\section{Area and array scaling of MgO barrier lifetime}

Split a tunnel barrier into two equal patches that break down independently. If each patch has a Weibull life with slope $\beta$, the whole barrier has a characteristic life $2^{-1/\beta}$ times that of one patch. The first failure among two equal cells follows the same rule. Four states suffice to derive it. This page solves them, extends the solution to any area and any number of cells, and applies it to model CoFeB/MgO/CoFeB pillars of 30 nm and 100 nm diameter.

\subsection{Conventions and general statement}

The time $t$ is the time under a constant voltage. The survival probability $S(t)$ is the probability that no breakdown has occurred up to $t$. A Weibull life means
\begin{equation}
S(t)=\exp\!\left[-\left(\frac{t}{t_{63}}\right)^{\beta}\right],\qquad \beta>0 .
\label{eq:weibull}
\end{equation}
At $t=t_{63}$ the failed fraction is $1-1/e$, or 63.2 percent. This defines the characteristic life. On a plot of $\ln(-\ln S)$ against $\ln t$, equation \eqref{eq:weibull} is a straight line of slope $\beta$.

For pillars of areas $A_1$ and $A_2$, and for the first failure among $N$ equal cells, the general statement reads
\begin{equation}
\frac{t_{63}(A_2)}{t_{63}(A_1)}=\left(\frac{A_1}{A_2}\right)^{1/\beta},
\qquad
t_{63}^{\rm first}(N)=\frac{t_{63}}{N^{1/\beta}} .
\label{eq:general}
\end{equation}

The area law rests on four premises:
\begin{enumerate}
\item One breakdown spot anywhere in the barrier counts as failure of the pillar.
\item Disjoint patches break down independently.
\item Patches of equal area have the same life distribution, wherever they lie in the pillar and whichever pillar they belong to. 
\item The life is Weibull with slope $\beta$.
\end{enumerate}
The array law needs less: the cells are independent, and each has the same Weibull life. It makes no assumption about where in a cell the spot forms.

\subsection{The smallest model: two patches, four states}

Each patch is either intact (1) or punctured (0). Let $\tau$ be the characteristic life of one patch, and replace time by the dimensionless clock
\begin{equation}
u=\left(\frac{t}{\tau}\right)^{\beta}.
\end{equation}
One patch then survives with probability $e^{-u}$, so it punctures at unit rate per unit of $u$. Order the joint states as $11,10,01,00$ and collect their probabilities in the column vector $p$. Independence lets one patch puncture at a time, each at unit rate:
\begin{equation}
\frac{dp}{du}=Gp,\qquad
G=\begin{pmatrix}
-2&0&0&0\\
1&-1&0&0\\
1&0&-1&0\\
0&1&1&0
\end{pmatrix},\qquad
p(0)=\begin{pmatrix}1\\0\\0\\0\end{pmatrix}.
\label{eq:master}
\end{equation}
Each column of $G$ sums to zero, which conserves total probability. The solution is
\begin{equation}
p_{11}=e^{-2u},\qquad
p_{10}=p_{01}=e^{-u}(1-e^{-u}),\qquad
p_{00}=(1-e^{-u})^2 .
\label{eq:solution}
\end{equation}

The barrier works in state 11 alone, so its survival probability is
\begin{equation}
S_2(t)=p_{11}=\exp\!\left[-2\left(\frac{t}{\tau}\right)^{\beta}\right].
\end{equation}
This is again a Weibull law with the same slope. Its characteristic life follows from $2(t/\tau)^\beta=1$:
\begin{equation}
t_{63}^{(2)}=2^{-1/\beta}\,\tau .
\label{eq:two}
\end{equation}
For an assumed slope $\beta=1.5$ the factor is 0.630. Doubling the area therefore does not halve the life; it would do so at $\beta=1$.

Equation \eqref{eq:two} has two readings:
\begin{itemize}
\item The patches are two halves of one pillar. Then $A_2=2A_1$, and the area law in \eqref{eq:general} gives $2^{-1/\beta}$.
\item The patches are two separate cells. Then $N=2$, and the array law in \eqref{eq:general} gives $2^{-1/\beta}$.
\end{itemize}
Both agree with the closed solution for every $\beta>0$.

The mean life obeys the same scaling. Integrating the survival probability gives
\begin{equation}
\int_0^\infty S_2\,dt=2^{-1/\beta}\,\tau\,\Gamma\!\left(1+\frac1\beta\right).
\end{equation}
The gamma factor is the same for one patch and for two, so it cancels in the ratio. Its value at the assumed slope is 0.903; keep it in mind when you compare a mean with a $t_{63}$.

The first row of $G$ also shows how much independence is needed. State 11 has no inflow, and its outflow rate is 2. What the second patch does after the first has punctured changes the lower rows of $G$ and leaves $S_2$ unchanged. A voltage drop across the barrier after the first puncture thus has no effect on the result.

\subsection{From two patches to any area and any array}

With $M$ independent patches, the all-intact state has outflow rate $M$ and no inflow. Hence $dS_M/du=-MS_M$ and
\begin{equation}
S_M=e^{-Mu},\qquad t_{63}^{(M)}=M^{-1/\beta}\,\tau .
\label{eq:M}
\end{equation}
Reading the patches as cells and setting $M=N$ gives the array law.

For areas that are not whole multiples of a patch, define $\Lambda(A,t)=-\ln S_A(t)$. Independence of disjoint regions gives $\Lambda(A+B,t)=\Lambda(A,t)+\Lambda(B,t)$. A non-negative function with this property is proportional to its argument, so $\Lambda$ is proportional to $A$. Together with the Weibull form, $\Lambda=\mathrm{const}\times A\,t^\beta$. Setting $\Lambda=1$ for both areas gives the area law.

\subsection{Pillars of 30 nm and 100 nm}

Take as patch the area of a disc of 10 nm diameter. The small pillar then has the area of 9 patches and the large one that of 100 patches. Equation \eqref{eq:M} gives
\begin{equation}
\frac{t_{63}(d_2)}{t_{63}(d_1)}
=\left(\frac{M_1}{M_2}\right)^{1/\beta}
=\left(\frac{d_1}{d_2}\right)^{2/\beta}
=0.201 ,
\end{equation}
where $d_1$ and $d_2$ are the small and large diameters, $M_1$ and $M_2$ their patch counts, and $\beta=1.5$.

Let the small pillar have an assumed characteristic life of 1000 s at the chosen voltage. The large pillar then has 201 s. For an array of 4096 small pillars, the first failure has a characteristic life of 3.91 s. The table repeats the calculation for other assumed slopes, with the small-pillar life held fixed.

\begin{center}
\begin{tabular}{ccc}
$\beta$ & one large pillar, $t_{63}$ (s) & first failure in the array, $t_{63}$ (s)\\
\hline
1 & 90 & 0.244\\
1.5 & 201 & 3.91\\
2 & 300 & 15.6\\
3 & 448 & 62.5
\end{tabular}
\end{center}

Let $t_q$ be the time by which the first failure in the array has occurred with probability $q$. Solving $1-S=q$ for the array gives
\begin{equation}
t_q=t_{63}(d_1)\left[\frac{-\ln(1-q)}{N}\right]^{1/\beta}.
\end{equation}
For $q=1$ percent and $\beta=1.5$ this is 0.182 s. The $N$ dependence is the same at every $q$.

The number of cells $N$ runs along the horizontal axis of the figure, and the curves give the characteristic life of the first failure for $\beta=1$, 1.5, 2 and 3, with the small-pillar life held at 1000 s. On logarithmic axes each curve is a straight line that starts from the life of a single cell, and it falls more steeply the smaller $\beta$ is. The vertical line marks the array of 4096 cells.

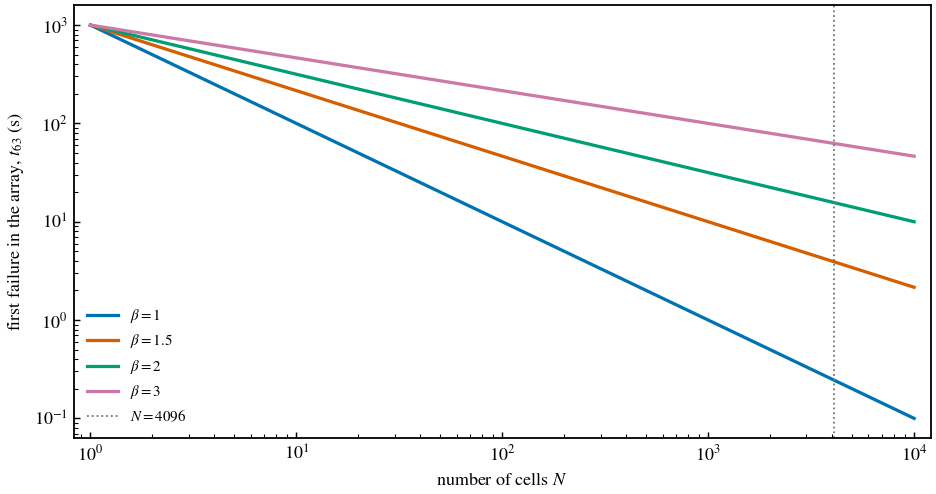

Total area is what counts when all four premises hold. A group of 100 small pillars and a group of 9 large pillars have equal total barrier area, so their first failures have the same distribution.

\subsection{What a shared trigger changes}

The two-patch model also shows what happens when independence fails. Let each patch puncture alone at rate $1-c$, and let a shared event puncture every patch still intact at rate $c$, both per unit of $u$, with $0\le c\le1$. One patch on its own still fails at rate $(1-c)+c=1$, so its Weibull law is unchanged. State 11 is now left at rate $2(1-c)+c=2-c$, and
\begin{equation}
S_2=e^{-(2-c)u},\qquad t_{63}^{(2)}=(2-c)^{-1/\beta}\,\tau .
\end{equation}
At $c=0$ this is equation \eqref{eq:two}; at $c=1$ the second patch costs no lifetime. For an assumed $c=0.5$ the factor is 0.763, against 0.630 for independent patches. The Weibull slope is $\beta$ in both cases, so a straight Weibull plot does not prove independence.

\subsection{Two ways to obtain $\beta$, and which one to use for an array}

The slope of a Weibull plot gives $\beta$ directly. The area law gives a second value from two diameters:
\begin{equation}
\beta_{\rm area}=\frac{2\ln(d_2/d_1)}{\ln\left[t_{63}(d_1)/t_{63}(d_2)\right]} .
\end{equation}
If all four premises hold, the two values coincide apart from sampling error. Suppose that the plots of both diameters have slope 1.5, that the small pillar has its assumed life of 1000 s, and that a made-up reading for the large pillar is 250 s. Then $\beta_{\rm area}=1.74$, and if these numbers are free of sampling error, at least one premise fails.

A weak rim is one possible cause. If spots form along the pillar edge alone, with equal probability per unit length, the circumference replaces the area and the lifetime ratio becomes $(d_1/d_2)^{1/\beta}$. The large pillar would then live 448 s. The made-up reading lies between this value and the 201 s of the area law. Let a fraction $w$ of the small pillar's $-\ln S$ come from its area and the rest from its rim:
\begin{equation}
-\ln S_d=\left[w\left(\frac{d}{d_1}\right)^2+(1-w)\frac{d}{d_1}\right]
\left[\frac{t}{t_{63}(d_1)}\right]^{\beta}.
\end{equation}
Setting $-\ln S_d=1$ at the large pillar's reading, with $r=d_2/d_1$, gives
\begin{equation}
w=\frac{\left[t_{63}(d_1)/t_{63}(d_2)\right]^{\beta}-r}{r^2-r}=0.600 .
\end{equation}

In this area-and-rim model each small pillar still has a Weibull life with $\beta=1.5$. For independent pillars the array law therefore holds with that slope, and the first failure among 4096 cells has a characteristic life of 3.91 s. Inserting $\beta_{\rm area}$ instead would give 8.32 s, too long by a factor of 2.13. For an array of equal cells, use the slope measured on those cells; use the comparison of diameters to test the premises of the area law.